# Setting a gap with two harmonics

A periodic potential opens an energy gap where it turns an electron wave back on itself. Suppose you need the second gap, between the second and third bands, to be 0.15 eV wide, and to stay near that width when the potential drifts. Take independent electrons in one dimension, in the potential

$$2V_1\cos(2\pi X/a)+2V_2\cos(4\pi X/a),$$

with period $a=4$ Å. These are round model values, not those of a particular substance. You can tune $V_1$ freely, but $V_2$ has only three settings. The widths below come from numerical diagonalization in plane waves.

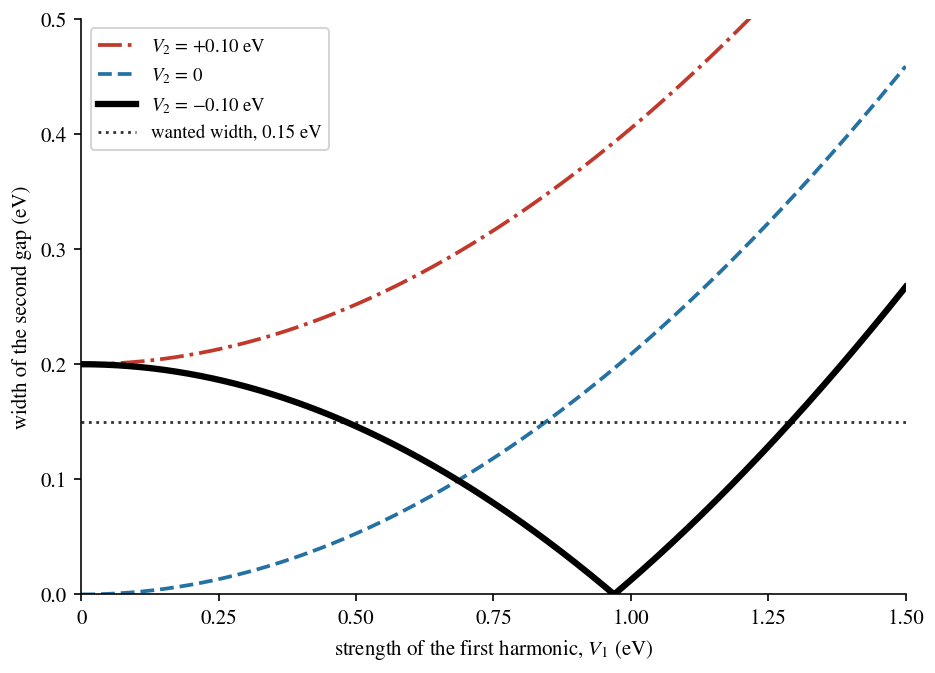

## Two routes, one gap

The black curve falls to zero and rises again, although $V_1$ only grows. The second harmonic reverses the relevant wave in one step, with amplitude $V_2$. The first harmonic needs two steps, through a wave of lower energy, with amplitude $V_1^2/(4E_0)$. Here $E_0=2.35$ eV is the free-electron energy at the first zone boundary. The amplitudes add before the magnitude is taken, so for weak potentials

$$\text{width}\approx 2\left|V_2+\frac{V_1^2}{4E_0}\right|.$$

The two-step term is positive whatever the sign of $V_1$. A negative $V_2$ therefore opposes it, and the black curve touches zero where the two cancel.

## Choosing the crossing

Follow the dotted line from left to right. Each crossing with a curve is a design that gives the wanted width. The red curve offers none, since it starts above the line and climbs.

To compare the candidates, look at how steeply each curve cuts the line. Differentiating the formula gives a steepness of about $V_1/E_0$, so the crossing furthest to the left is the most tolerant of drift in $V_1$. Read its $V_1$ from the lower axis and divide by 2.35 eV: the result is about 0.2. A drift of 0.05 eV in $V_1$ then changes the gap by only about 0.01 eV. At the crossing furthest to the right the steepness is a little over 0.5, and the same drift costs more than 0.025 eV.

Errors in $V_2$ do not alter this ranking. At every crossing they change the width by about twice the error.

**For a steady second gap, choose $V_2=-0.10$ eV and the $V_1$ of the leftmost crossing.**

A further requirement can overturn the choice. The first gap is about $2V_1$ wide. If it must exceed 2 eV, only crossings beyond $V_1=1$ eV qualify, and the dotted line leaves just one. It has the same $V_2$ and the same second gap, but lies on the other side of the cancellation. There the two-step route dominates, and the states at the two edges of the gap have changed places. An experiment sensitive to the symmetry of the edge states could tell these two designs apart; the width of the second gap alone could not.